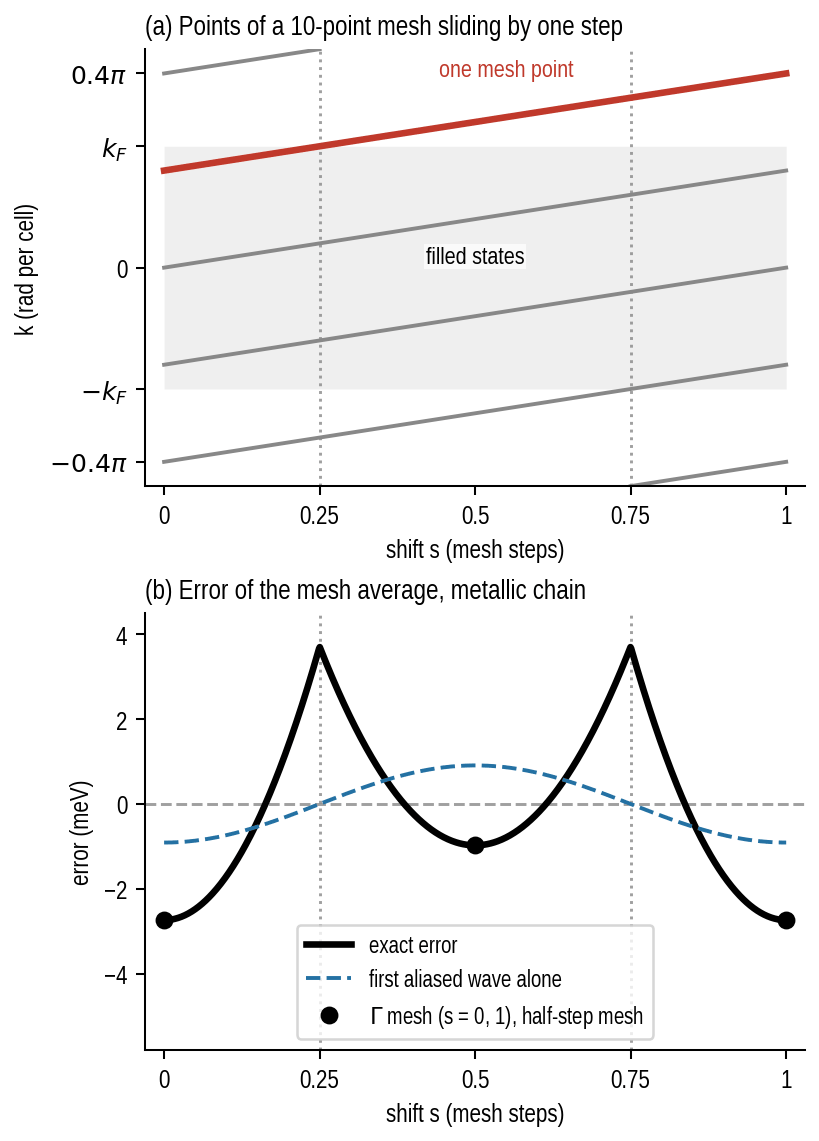

Follow the red mesh point in panel (a). It samples a one-dimensional tight-binding chain with hopping $t=1$ eV, filled sharply up to a fixed Fermi level. With energies measured from that level, a filled state at $k$ contributes

$$f(k)=-2t(\cos k-\cos k_F),\qquad k_F=\pi/4,$$

and an empty state contributes zero. The error in panel (b) is the average of $f$ over the $N=10$ mesh points minus its exact zone average.

**The point climbs.** At $s=0$ the red point is inside the grey band. As the mesh slides, its negative contribution shrinks, reaching zero exactly at $k_F$. Its departure therefore causes no jump in the error.

**The point leaves.** The slope does jump. Just before the exit, the red point alone adds

$$\frac1N\,\frac{2\pi}{N}\,2t\sin k_F\approx 89\ \text{meV per mesh step}$$

to the slope of the black curve; just after, it adds nothing. Look at the first dotted line in (b): the rising and falling slopes there differ by this amount. The curve falls afterwards because, of the two points still filled, the one at negative $k$ lies farther from the band bottom. It gains more binding energy than the other loses.

**Between crossings, the curve can only bend upward.** Its curvature is proportional to the sum of $\cos k$ over the filled points, and every such cosine is positive. Smooth maxima are thus impossible: the error peaks only where a mesh point sits on a Fermi point. The valleys lie where the filled points are symmetric about $k=0$, so that their slopes cancel.

**A replacement arrives.** While the red point continues through empty states, another line enters the band at $-k_F$. This produces the second peak, the mirror image of the first. After a full step the red point is still outside, but the mesh as a set has returned to itself, and so has the error.

**Why the dashed wave misses the main shape.** It is the error from the $\cos 10k$ component of $f$, which completes one oscillation per mesh step. The kinks are half a step apart, and the dashed wave is zero at both. The next harmonic, $\cos 4\pi s$, equals $-1$ at both, so the kinks feed it in phase. Hence two peaks per step.

The dashed wave still leaves a trace. Even harmonics have equal values at $s=0$ and $s=\tfrac12$; only odd ones can make the two valleys unequal. Compare the height difference between the $\Gamma$ and half-step dots with the full swing of the dashed curve: they nearly match, so higher odd harmonics matter little here.

Now compare the signs of those two dots. A half-step shift reverses the odd harmonics, but the stronger even part survives. For this filling, the two standard meshes therefore fail to bracket the exact energy.